HARD RODS: DIRECT CORRELATION FUNCTIONS AND THEIR SUM RULES
Solution key, 20 marks

QUESTION

Identical classical hard rods of length σ = 0.5 nm move along a line with number density ρ = 0.7 nm⁻¹ at temperature T. No external potential acts in the bulk. The packing fraction is η = ρσ = 0.35.

(a) From c_(n+1) = δc_n/δρ, derive the sum rules for ĉ2(0) and ĉ3(k,−k,0). [6 marks]
(b) Find ĉ2 and ĉ3 from the Percus functional. [6 marks]
(c) Express the three-body structure factor S3 through ĉ3 and evaluate S(0) and S3(0,0,0). [5 marks]
(d) Evaluate S3(k,−k,0) at k = 5 nm⁻¹. [3 marks]

CONVENTIONS

β = 1/(k_B T). The pressure p of a line of rods is a force. F_ex[ρ] is the excess part of the intrinsic Helmholtz free energy, and

c1(x) = −δ(βF_ex)/δρ(x),   c_(n+1) = δc_n/δρ(x_(n+1)), at fixed T.

Fourier transforms in the bulk are
ĉ2(k) = ∫ dx exp(−ikx) c2(x),
L ĉ3(k,k′,k″) = ∫∫∫ dx1 dx2 dx3 exp(−ikx1 − ik′x2 − ik″x3) c3(x1,x2,x3),
with k + k′ + k″ = 0 and L the length of the line.

With ρ_k = Σ_j exp(−ikx_j), the structure factors are
S(k) = ⟨ρ_k ρ_(−k)⟩/⟨N⟩,   S3(k,k′,k″) = ⟨ρ_k ρ_k′ ρ_k″⟩/⟨N⟩,
for nonzero wave vectors. A value at zero wave vector means the limit.

The thermal wavelength is Λ = h√(β/(2πm)), with h the Planck constant and m the rod mass. Each rod has one momentum component. The equation of state is βp = ρ/(1−η).

WRONG ATTEMPT AT PART (c): ITS RESULT IS FALSE

W1. In the bulk, βμ = ln(Λρ) − c1. Differentiating with respect to density gives
1 − ρĉ2(0) = ρ ∂(βμ)/∂ρ.

W2. The rods are kept under a piston that exerts the constant force p, so the derivative is taken at fixed pressure:
1 − ρĉ2(0) = ρ (∂(βμ)/∂ρ)_p.

W3. The Gibbs–Helmholtz relation gives (∂(βμ)/∂β)_p = H, the enthalpy per rod. Hard rods carry kinetic energy 1/(2β) each and no potential energy, so H = 1/(2β) + p/ρ.

W4. The equation of state gives β = ρ/[p(1−ρσ)], hence (∂β/∂ρ)_p = 1/[p(1−η)²].

W5. Multiplying the two derivatives and using βp = ρ/(1−η),
1 − ρĉ2(0) = ρH/[p(1−η)²] = (3−η)/[2(1−η)²].

W6. Therefore S(0) = 1/[1 − ρĉ2(0)] = 2(1−η)²/(3−η).

W7. Solving W5 for ĉ2(0) and differentiating once more with respect to ρ gives
1 + ρ²ĉ3(0,0,0) = (3 − 9η + 2η²)/[2(1−η)³].

W8. With S3(0,0,0) = S(0)³[1 + ρ²ĉ3(0,0,0)],
S3(0,0,0) = 4(1−η)³(3 − 9η + 2η²)/(3−η)³.

False answer at η = 0.35: S(0) = 0.319, S3(0,0,0) = 0.00561.

THE SYMPTOM

Let ρ → 0 at fixed σ. The rods become independent points. For independent points the terms with different particles average to zero at k ≠ 0, and the N diagonal terms give S(k) = 1. Line W6 gives S(0) → 2/3 instead.

The same fault shows in ĉ2(0). From W5,
ĉ2(0) = −(1 + 3η − 2η²)/[2ρ(1−η)²],
which diverges as −1/(2ρ) when ρ → 0. At lowest order in density c2 is the Mayer function, which equals −1 for |x| < σ and 0 beyond. Its integral is −2σ, a finite number.

A second test uses the other form of the sum rule. At fixed temperature the Gibbs–Duhem relation dp = ρ dμ turns ρ ∂(βμ)/∂ρ into β ∂p/∂ρ. If pressure were the variable to hold, this second form would give β(∂p/∂ρ)_p = 0, in conflict with W5.

THE FAULTY LINE

The faulty line is W2. W1 is correct when its derivative is taken at fixed T, because c2 is a functional derivative at fixed T. Steps W3 to W5 then compute correctly a derivative that the sum rule does not contain.

The surplus follows from the chain rule:
(∂(βμ)/∂ρ)_p = (∂(βμ)/∂ρ)_T + (∂(βμ)/∂β)_ρ (∂β/∂ρ)_p.

For hard rods c1 depends on ρ alone, so at fixed ρ the temperature enters βμ through ln Λ, and (∂(βμ)/∂β)_ρ = 1/(2β). The surplus in 1 − ρĉ2(0) is therefore
ρ · [1/(2β)] · 1/[p(1−η)²] = 1/[2(1−η)].

It comes from the momenta of the rods, whereas S(k) is an average over positions whose weights, at given ρ, contain no momentum.

The place of the slip matters. Along an isobar the derivative of ĉ2(k) itself equals its derivative at fixed T, because ĉ2(k) of hard rods has no temperature dependence at fixed ρ. The step from W5 to W7 thus adds no new error of this kind; it passes on the one made in W2.

MENDED DERIVATION

(a) Sum rules

Hold T fixed and change the density of the bulk fluid uniformly by δρ. By the definition of the functional derivative,
δc_n(x1,…,xn) = δρ ∫ dx_(n+1) c_(n+1)(x1,…,x_(n+1)).

The positions x1,…,xn stay where they are. Dividing by δρ,
∫ dx_(n+1) c_(n+1) = (∂c_n/∂ρ)_T.

The premises are a homogeneous fluid and a convergent integral. For rods the functions c2 and c3 found in part (b) vanish as soon as two of their points are more than σ apart, so the integrals converge.

Case n = 1: ĉ2(0) = (∂c1/∂ρ)_T. The equilibrium condition βμ = ln(Λρ) − c1, differentiated at fixed T, has a constant Λ. Hence
1 − ρĉ2(0) = ρ(∂(βμ)/∂ρ)_T = β(∂p/∂ρ)_T.

Case n = 2: integration over x3 sets the third wave vector to zero, and the remaining transform over x1 − x2 gives
ĉ3(k,−k,0) = (∂ĉ2(k)/∂ρ)_T.

(b) ĉ2 and ĉ3 of hard rods

For classical hard rods in equilibrium in an external potential, the Percus functional is
βF_ex = −∫ dx n0(x) ln[1 − n1(x)],
n0(x) = ½[ρ(x−σ/2) + ρ(x+σ/2)],
n1(x) = ∫ from x−σ/2 to x+σ/2 of ρ(y) dy.

A density wave cos(kx) enters n0 with the factor C(k) and n1 with the factor W(k), where
C(k) = cos(kσ/2),   W(k) = 2 sin(kσ/2)/k,   W(0) = σ.

Write Φ = −n0 ln(1−n1). Its derivatives in the bulk, where n0 = ρ and n1 = η, are
∂²Φ/∂n0∂n1 = 1/(1−η),   ∂²Φ/∂n1² = ρ/(1−η)²,
∂³Φ/∂n0∂n1² = 1/(1−η)²,   ∂³Φ/∂n1³ = 2ρ/(1−η)³.
Derivatives with two or more factors ∂/∂n0 vanish, since Φ is linear in n0.

Collecting the second-order terms, with the sign of the definition,
ĉ2(k) = −2C(k)W(k)/(1−η) − ρW(k)²/(1−η)².

The product 2CW = 2 sin(kσ)/k is the transform of a unit box on |x| < σ, and W² is the transform of the triangle σ − |x|. In real space, therefore,
c2(x) = −(1 − ρ|x|)/(1−η)² for |x| < σ, and 0 beyond.

Collecting the third-order terms, with C′ = C(k′), C″ = C(k″) and likewise for W,
ĉ3(k,k′,k″) = −[C W′W″ + W C′W″ + W W′C″]/(1−η)² − 2ρ W W′W″/(1−η)³.

Check of the second sum rule. Setting k′ = −k and k″ = 0 gives
ĉ3(k,−k,0) = −[2σCW + W²]/(1−η)² − 2ρσW²/(1−η)³.
Differentiating ĉ2(k) with respect to ρ, with η = ρσ, gives the same three terms.

Check of the first sum rule. Setting k = 0 gives
ĉ2(0) = −σ(2−η)/(1−η)²,   1 − ρĉ2(0) = 1/(1−η)².
The equation of state gives β(∂p/∂ρ)_T = 1/(1−η)², in agreement.

(c) From ĉ3 to S3

Let ψ(x) = β[μ − V(x)], with V an external potential. Equilibrium requires ψ = ln(Λρ) − c1. At fixed T the derivative δρ(x1)/δψ(x2) = G2(x1,x2) is the density covariance, and δG2(x1,x2)/δψ(x3) = G3(x1,x2,x3) is the third density cumulant.

The inverse of G2 is
K(x1,x2) = δψ(x1)/δρ(x2) = δ(x1−x2)/ρ(x1) − c2(x1,x2).
In the bulk the transform of G2 is ρS(k), so
S(k) = 1/[1 − ρĉ2(k)].

Next, in the bulk,
δK(x1,x2)/δρ(x3) = −δ(x1−x2)δ(x1−x3)/ρ² − c3(x1,x2,x3).
The change of an inverse obeys δG2 = −G2 δK G2, where the products are integrals over positions. The chain rule through ρ(x3) supplies a third factor G2. After Fourier transformation,
ρS3 = ρ³ S(k)S(k′)S(k″)[1/ρ² + ĉ3(k,k′,k″)].

Hence
S3(k,k′,k″) = S(k)S(k′)S(k″)[1 + ρ²ĉ3(k,k′,k″)].

At zero wave vectors,
S(0) = (1−η)²,
ĉ3(0,0,0) = −σ²(3−η)/(1−η)³,
1 + ρ²ĉ3(0,0,0) = [(1−η)³ − η²(3−η)]/(1−η)³ = (1−3η)/(1−η)³.

The third structure factor is therefore
S3(0,0,0) = (1−η)³(1−3η).

Values at the stated density:
ĉ2(0) = −1.95 nm
ĉ3(0,0,0) = −2.41 nm²
S(0) = 0.422
S3(0,0,0) = −0.0137

Independent check of S(k). The gaps between neighbouring rods are independent and exponentially distributed with mean 1/P, where P = βp = ρ/(1−η). The distance between neighbouring centres then has the transform f = exp(−ikσ)/(1 + ik/P). Summing over first, second and further neighbours on both sides gives
S(k) = 1 + 2 Re[f/(1−f)] = (1−|f|²)/|1−f|².
Inserting f yields
1/S(k) = 1 + 2(P/k) sin(kσ) + 2(P/k)²[1 − cos(kσ)],
which is 1 − ρĉ2(k) with the ĉ2(k) of part (b). This route uses no density functional.

(d) One wave vector equal to zero

The second sum rule turns the formula for S3 into a density derivative. From S = 1/(1−ρĉ2),
(∂[ρS(k)]/∂ρ)_T = S(k)²[1 + ρ²(∂ĉ2(k)/∂ρ)_T],
and therefore
S3(k,−k,0) = S(0)(∂[ρS(k)]/∂ρ)_T.

At k = 5 nm⁻¹:
ĉ2(k) = −0.607 nm
S(k) = 0.702
ĉ3(k,−k,0) = −0.992 nm²
S3(k,−k,0) = 0.107

SIZE OF THE ERROR

For S(0) the ratio of the false to the correct result is 2/(3−η). The false value is too low by the fraction (1−η)/(3−η), which is 24.5 percent at η = 0.35. This fraction equals 1/3 in the limit η → 0 and decreases as η grows, since its derivative is −2/(3−η)².

For S3(0,0,0) the slip also changes the sign at the stated density: the false value is 0.00561, the correct one −0.0137. The correct expression passes through zero at η = 1/3. The false one passes through zero at the smaller root of 2η² − 9η + 3 = 0, which is η = 0.363. Between these two packing fractions the false result is positive and the correct one negative.

Both correct curves start from 1 at η → 0, whereas the false ones start from 2/3 for S(0) and 4/9 for S3(0,0,0). The plot shows the two structure factors at zero wave vector against the packing fraction η, the only parameter on which they depend.

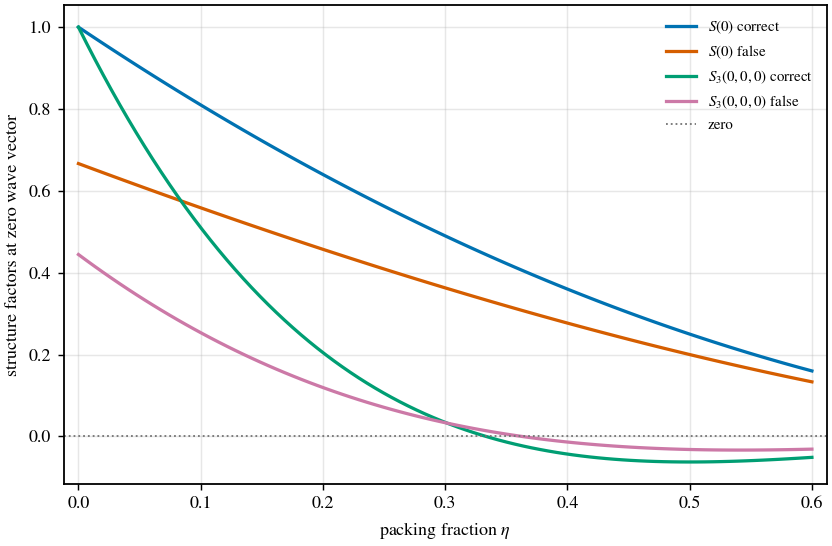

η | S(0) correct | S(0) false | S3(0,0,0) correct | S3(0,0,0) false
0.1 | 0.810 | 0.559 | 0.510 | 0.253
0.2 | 0.640 | 0.457 | 0.205 | 0.119
0.35 | 0.422 | 0.319 | −0.0137 | 0.00561
0.5 | 0.250 | 0.200 | −0.0625 | −0.0320

In part (d), a candidate who combines the false S(0) with the correct S(k) and ĉ3(k,−k,0) obtains 0.0807 instead of 0.107. The factor is again 2/(3−η), because S(0) enters that product once.